# Logarithmic noise growth in a least-squares height map

## Model and claim

I take a copper-plated wafer imaged on a square grid of $N\times N$ pixels, $N\ge 2$. For each pair of nearest neighbours, the interferometer supplies its own phase-difference reading, known modulo $2\pi$. My premises are:

- True phase difference plus error lies between $-\pi$ and $\pi$ on every pair, so wrapping each reading into that interval returns the right branch.
- The errors have zero mean and equal variance, and are independent from pair to pair.
- Light of wavelength $\lambda$ reflects at normal incidence in a medium of index 1, and the reflection phase of the copper is uniform. Phase and height differences then obey $\Delta h=\lambda\,\Delta\varphi/(4\pi)$.

Each height difference is thus read as $d_{ij}=h_j-h_i+\varepsilon_{ij}$ with $\operatorname{Var}\varepsilon_{ij}=s^2$. The map minimises

$$\sum_{\text{pairs}}(h_j-h_i-d_{ij})^2 ,\qquad \sum_i h_i=0 .$$

The second condition removes piston, from the true heights as well as from the map. The grid has open edges, so a corner pixel has two neighbours and any other edge pixel has three. I write $v_i$ for the height error and define

$$V_N=\frac{1}{s^2N^2}\sum_i \operatorname{E}[v_i^2].$$

The claim is

$$\boxed{V_N=\frac{\ln N}{2\pi}+c+o(1)},\qquad c=\frac16+\frac1{2\pi}\left[\gamma+\frac72\ln2+\frac12\ln\pi-2\ln\Gamma(\tfrac14)\right],$$

where $\gamma$ is Euler's constant and $o(1)$ tends to zero as $N\to\infty$. Numerically $c$ is 0.32575.

Let $B$ be the matrix that turns heights into neighbour differences, and let $L=B^TB$. Setting the derivative of the sum of squares to zero gives, for the errors,

$$Lv=B^T\varepsilon .$$

The grid is connected, so $Lv=0$ forces $v$ to be constant, and the piston condition makes the solution unique.

## First derivation: sum over height modes

**Modes.** Along one axis, with pixels $i=0,\dots,N-1$, the vectors $\cos[\pi p(i+\frac12)/N]$ with $p=0,\dots,N-1$ are even about $i=-\frac12$ and about $i=N-\frac12$. A fictitious pixel beyond an edge therefore has the height of the edge pixel and adds no difference. The second difference then gives the eigenvalue $2-2\cos(\pi p/N)$. On the grid, products of two such cosines are eigenvectors of $L$ with

$$\lambda_{pq}=4\sin^2\frac{\pi p}{2N}+4\sin^2\frac{\pi q}{2N}.$$

I normalise them and call them $\phi_{pq}$. Projecting the error equation on $\phi_{pq}$ gives $\lambda_{pq}c_{pq}=(B\phi_{pq})\cdot\varepsilon$ for the mode amplitude $c_{pq}$. The right side has variance $s^2|B\phi_{pq}|^2=s^2\lambda_{pq}$. Hence $\operatorname{Var}c_{pq}=s^2/\lambda_{pq}$, and since the modes are orthonormal,

$$V_N=\frac1{N^2}\sum_{(p,q)\ne(0,0)}\frac1{\lambda_{pq}} .$$

**The inner sum.** For $p\ge1$ I set $b_p=\sin(\pi p/2N)$ and define $a_p>0$ by $\sinh(a_p/2)=b_p$. Then $\lambda_{pq}=2\cosh a_p-2\cos(\pi q/N)$. The Chebyshev polynomial $U_{N-1}$ has zeros $\cos(\pi q/N)$, $q=1,\dots,N-1$, and leading coefficient $2^{N-1}$, so

$$\prod_{q=1}^{N-1}\left(2\cosh a-2\cos\frac{\pi q}{N}\right)=\frac{\sinh Na}{\sinh a}.$$

The logarithmic derivative in $a$ gives

$$\sum_{q=1}^{N-1}\frac1{2\cosh a-2\cos(\pi q/N)}=\frac{N\coth Na-\coth a}{2\sinh a}.$$

The term $q=0$ is $1/(2\cosh a-2)=(\cosh a+1)/(2\sinh^2a)$. Adding it yields

$$\sum_{q=0}^{N-1}\frac1{2\cosh a-2\cos(\pi q/N)}=\frac{N\coth Na}{2\sinh a}+\frac1{2\sinh^2a}.$$

For the row $p=0$ I let $a\to0$ in the sum without $q=0$. Since $\coth x=1/x+x/3+\dots$, it tends to $(N^2-1)/6$. Therefore, at every $N\ge2$,

$$V_N=\frac{N^2-1}{6N^2}+\frac1{N^2}\sum_{p=1}^{N-1}\left[\frac{N\coth Na_p}{2\sinh a_p}+\frac1{2\sinh^2a_p}\right],\qquad \sinh a_p=2b_p\sqrt{1+b_p^2}.$$

**Terms without a logarithm.** The first term tends to $\frac16$. For the last one,

$$\frac1{2\sinh^2a_p}=\frac18\left(\frac1{b_p^2}-\frac1{1+b_p^2}\right).$$

The row sum just found means $\sum_p 1/b_p^2=2(N^2-1)/3$, while $\sum_p1/(1+b_p^2)<N$. After division by $N^2$ this part tends to $\frac1{12}$.

**The logarithm.** I split $\coth Na_p=1+2/(e^{2Na_p}-1)$. With $\theta_p=\pi p/(2N)$, the part from 1 is

$$\frac1{2\pi}\,\frac{\pi}{2N}\sum_{p=1}^{N-1}f(\theta_p),\qquad f(\theta)=\frac1{\sin\theta\sqrt{1+\sin^2\theta}} .$$

Near zero $f(\theta)=1/\theta+O(\theta)$, so $g=f-1/\theta$ is continuous on $[0,\pi/2]$. The $1/\theta$ part gives $\frac1{2\pi}\sum_{p=1}^{N-1}1/p=\frac1{2\pi}(\ln N+\gamma)+o(1)$. The $g$ part is a Riemann sum. Substituting $w=\cos\theta$,

$$\int_\delta^{\pi/2}f\,d\theta=\operatorname{artanh}\frac{\cos\delta}{\sqrt{1+\sin^2\delta}}=\frac12\ln2-\ln\delta+o(1)\quad(\delta\to0),$$

and subtracting $\ln(\pi/2)-\ln\delta$ leaves $\int_0^{\pi/2}g\,d\theta=\ln(2\sqrt2/\pi)$. This part of $V_N$ is therefore

$$\frac1{2\pi}\left[\ln N+\gamma+\ln\frac{2\sqrt2}{\pi}\right]+o(1).$$

**The remainder of the coth.** What is left is $\sum_p 1/[N\sinh a_p\,(e^{2Na_p}-1)]$. At fixed $p$, $Na_p\to\pi p$. Also $b_p\ge p/N$, and concavity of arsinh on $[0,1]$ gives $Na_p\ge 2p\,\operatorname{arsinh}1$. This bounds the terms by a convergent series independent of $N$, so the limit may be taken term by term:

$$\frac1\pi\sum_{p\ge1}\frac1{p(e^{2\pi p}-1)}=-\frac1\pi\ln\prod_{m\ge1}(1-e^{-2\pi m})=-\frac1\pi\ln\eta-\frac1{12}.$$

The first equality expands the fraction in a geometric series and sums over $p$. The second uses the classical value $\eta=\Gamma(\frac14)/(2\pi^{3/4})$ of the Dedekind function at $i$, with $\eta=e^{-\pi/12}\prod_m(1-e^{-2\pi m})$.

Adding the four pieces, the two twelfths cancel:

$$V_N=\frac{\ln N}{2\pi}+\frac16+\frac1{2\pi}\left[\gamma+\ln\frac{2\sqrt2}{\pi}-2\ln\eta\right]+o(1).$$

Inserting $\eta$ gives the stated $c$.

## Second derivation: relaxation and a reflected random walk

**Noise from relaxation.** Now I reach the least-squares error by steepest descent from zero, in a dimensionless time $t$: $\dot v=-Lv+B^T\varepsilon$. Its limit is $v=\int_0^\infty e^{-tL}B^T\varepsilon\,dt$. The integral converges because $B^T\varepsilon$ has zero sum and $L$ is positive on zero-sum vectors. With $\Pi$ the projector on constant maps, the covariance is

$$s^2\int_0^\infty\!\!\int_0^\infty Le^{-(t+t')L}dt\,dt'=s^2\int_0^\infty T\,Le^{-TL}dT=s^2\int_0^\infty(e^{-TL}-\Pi)\,dT .$$

The last step is an integration by parts. The grid operator is a sum of two commuting one-axis operators, each equal to the chain operator $L_1$. The trace of $e^{-tL}$ is thus a square, and

$$V_N=\int_0^\infty\left[Z(t)^2-\frac1{N^2}\right]dt,\qquad Z(t)=\frac1N\operatorname{tr}e^{-tL_1}.$$

$Z$ is the mean return probability of a walker that hops at unit rate along each link of a chain of $N$ pixels.

**Images.** On an infinite chain the walker's displacement has probability $q_n(t)=e^{-2t}I_n(2t)$, with $I_n$ the modified Bessel function. Reflection about $-\frac12$ and $N-\frac12$ gives the kernel of the finite chain,

$$K(i,j)=\sum_{m=-\infty}^{\infty}\left[q_{i-j+2mN}+q_{i+j+1+2mN}\right].$$

On the diagonal, the second index $2i+1+2mN$ runs once through every odd integer. The generating function gives $\sum_nq_n=1$ and $\sum_n(-1)^nq_n=e^{-4t}$, so the odd terms sum to $(1-e^{-4t})/2$. Hence

$$Z(t)=\sum_{m=-\infty}^{\infty}q_{2mN}(t)+\frac{1-e^{-4t}}{2N}.$$

**Splitting at $t=N^2$.** The term $q_0$ describes returns on an infinite chain. I write

$$V_N=\int_0^{N^2}q_0^2\,dt+\int_0^{N^2}(Z^2-q_0^2)\,dt-1+\int_{N^2}^\infty\left(Z^2-\frac1{N^2}\right)dt .$$

**The first integral has the logarithm.** Since $q_0^2=1/(4\pi t)+O(t^{-2})$ at large $t$, there is a constant $C$ with

$$\int_0^Tq_0^2\,dt=\frac{\ln T+C}{4\pi}+o(1).$$

At $T=N^2$ this already shows the term $\ln N/(2\pi)$. To find $C$ I insert a factor $e^{-\epsilon t}$ and let $\epsilon\to0$. Integrating by parts and using $\int_0^\infty e^{-x}\ln x\,dx=-\gamma$, the damped integral is $(C-\ln\epsilon-\gamma)/(4\pi)+o(1)$. On the other side, $I_0(2t)^2=\frac1\pi\int_0^\pi I_0(4t\cos\phi)\,d\phi$ and $\int_0^\infty e^{-At}I_0(bt)\,dt=(A^2-b^2)^{-1/2}$ for $A>|b|$. With $A=4+\epsilon$,

$$\int_0^\infty e^{-\epsilon t}q_0^2\,dt=\frac{2}{\pi A}K(k),\qquad k=\frac4A ,$$

where here $K(k)$ is the complete elliptic integral of modulus $k$. As $k\to1$, $K(k)=\ln(4/\sqrt{1-k^2})+o(1)$, and $1-k^2=\epsilon/2+O(\epsilon^2)$. The damped integral is therefore $(5\ln2-\ln\epsilon)/(4\pi)+o(1)$, so $C=5\ln2+\gamma$.

**The rest converges to a constant.** Let $t=N^2\tau$. For fixed $\tau>0$ the local limit theorem, with displacement variance $2t$, gives

$$NZ\to u(\tau)=\frac12+\frac1{\sqrt{4\pi\tau}}\sum_{m=-\infty}^{\infty}e^{-m^2/\tau}.$$

Three bounds allow the limits inside the sum and the integrals.

1. $q_n$ decreases with $|n|$. Comparing each image term with the $2N$ terms up to it gives $2N\sum_{m>M}q_{2mN}\le\sum_{n>2MN}q_n\le\tau/(4M^2)$ for $M\ge1$, by Chebyshev's inequality. The image sum thus converges uniformly in $N$.
2. The same comparison with $M=0$ gives $0\le N(Z-q_0)\le1$. Since $\sqrt t\,q_0$ is bounded by some constant $C'$, $N^2|Z^2-q_0^2|\le2C'/\sqrt\tau+1$, which is integrable on $(0,1)$.
3. For a zero-sum vector $y$ on the chain, Cauchy–Schwarz gives $(y_i-y_j)^2\le|i-j|\,y^TL_1y$. Summing over pairs, $N|y|^2\le\frac{N(N^2-1)}6y^TL_1y$. So $L_1$ exceeds $6/N^2$ on such vectors, and $NZ-1\le(C'+1)e^{-6(\tau-1)}$ for $\tau\ge1$.

The last three terms of the split therefore tend to

$$A_0=\int_0^1\left[u^2-\frac1{4\pi\tau}\right]d\tau-1+\int_1^\infty(u^2-1)\,d\tau .$$

**Its value.** Let $\vartheta(x)=\sum_{m=-\infty}^{\infty}e^{-\pi m^2x}$. Jacobi's identity $\vartheta(1/x)=\sqrt x\,\vartheta(x)$ turns $u$ into $\frac12[1+\vartheta(\pi\tau)]$, so $u^2-1=\frac12(\vartheta-1)+\frac14(\vartheta^2-1)$. The linear part integrates to $\frac12\cdot2\sum_{m\ge1}1/(\pi^2m^2)=\frac16$. In the quadratic part I set $x=\pi\tau$ and move the break point from $x=\pi$ to $x=1$, which replaces $-\pi$ by $-1-\ln\pi$. Applying $x\to1/x$ on $(0,1)$ then gives

$$A_0=\frac16+\frac{D-1-\ln\pi}{4\pi},\qquad D=\int_1^\infty(\vartheta^2-1)\left(1+\frac1x\right)dx .$$

Altogether,

$$V_N=\frac{\ln N}{2\pi}+\frac16+\frac{5\ln2+\gamma+D-1-\ln\pi}{4\pi}+o(1).$$

Quadrature gives $D$ = 0.10088 and a constant of 0.32575, against 0.32575 from the first derivation.

## Numbers for the map

The finite-$N$ sum of the first derivation and the asymptotic formula give:

| $N$ | $V_N$, finite sum | $\ln N/(2\pi)+c$ |
|---|---|---|
| 16 | 0.7554 | 0.7670 |
| 64 | 0.9849 | 0.9877 |
| 256 | 1.208 | 1.208 |

In these rows the formula lies above the sum, and the gap shrinks from row to row.

How large must the grid be before the logarithmic law describes the noise? The plot shows $V_N$, the mean height-error variance in units of $s^2$, from the finite sum (points) and from the asymptotic formula (line), against $N$ on a logarithmic axis. The points start clearly below the straight line at $N=2$ and close in on it as the grid grows, until at $N$ = 64 the two can hardly be told apart.

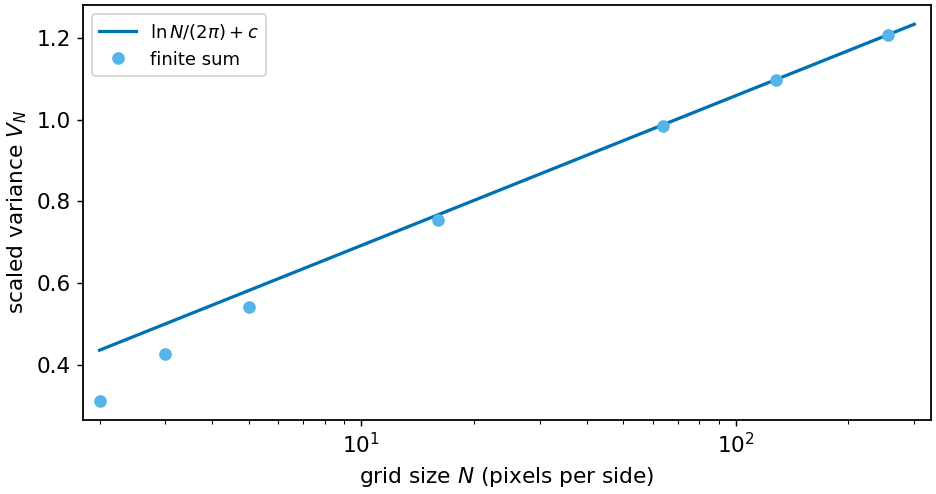

For the wafer map I set $N$ = 1024, a wavelength of 633 nm and a phase-difference noise of 0.01 rad. Then $s$ is 0.504 nm, and the asymptotic formula gives a root-mean-square height noise $s\sqrt{V_N}$ of 0.602 nm. Doubling $N$ at fixed $s$ adds $s^2\ln2/(2\pi)$ to the asymptotic variance, which is 0.110 $s^2$.

## What each route assumes

**Both routes** use a full square grid with open edges, equal weights, correct wrapping, and zero-mean difference errors of equal variance. Of independence they use the vanishing correlation between different pairs. Neither uses a Gaussian distribution. If all differences were computed from one noisy phase map without wrapping errors, their errors would sum to zero around each closed loop. They would then be correlated, and the premise would fail.

**The mode route** also assumes that the cosine modes diagonalise $L$, which I showed from the open edges and the product form of the grid. Its analytic inputs are the Chebyshev factorisation, a Riemann sum and the classical value of $\eta$. That value enters the constant and leaves the coefficient of $\ln N$ untouched.

**The walk route** needs no eigenvectors or eigenvalues of the grid. It assumes that $e^{-tL}$ factorises between the axes and that the open edges act as mirrors for the walker. Its analytic inputs are the local limit theorem, the large-time form of $q_0$, and the Bessel and elliptic integrals. The coefficient of $\ln N$ comes from $q_0^2\simeq1/(4\pi t)$ integrated up to $t=N^2$. Jacobi's identity serves to evaluate the constant.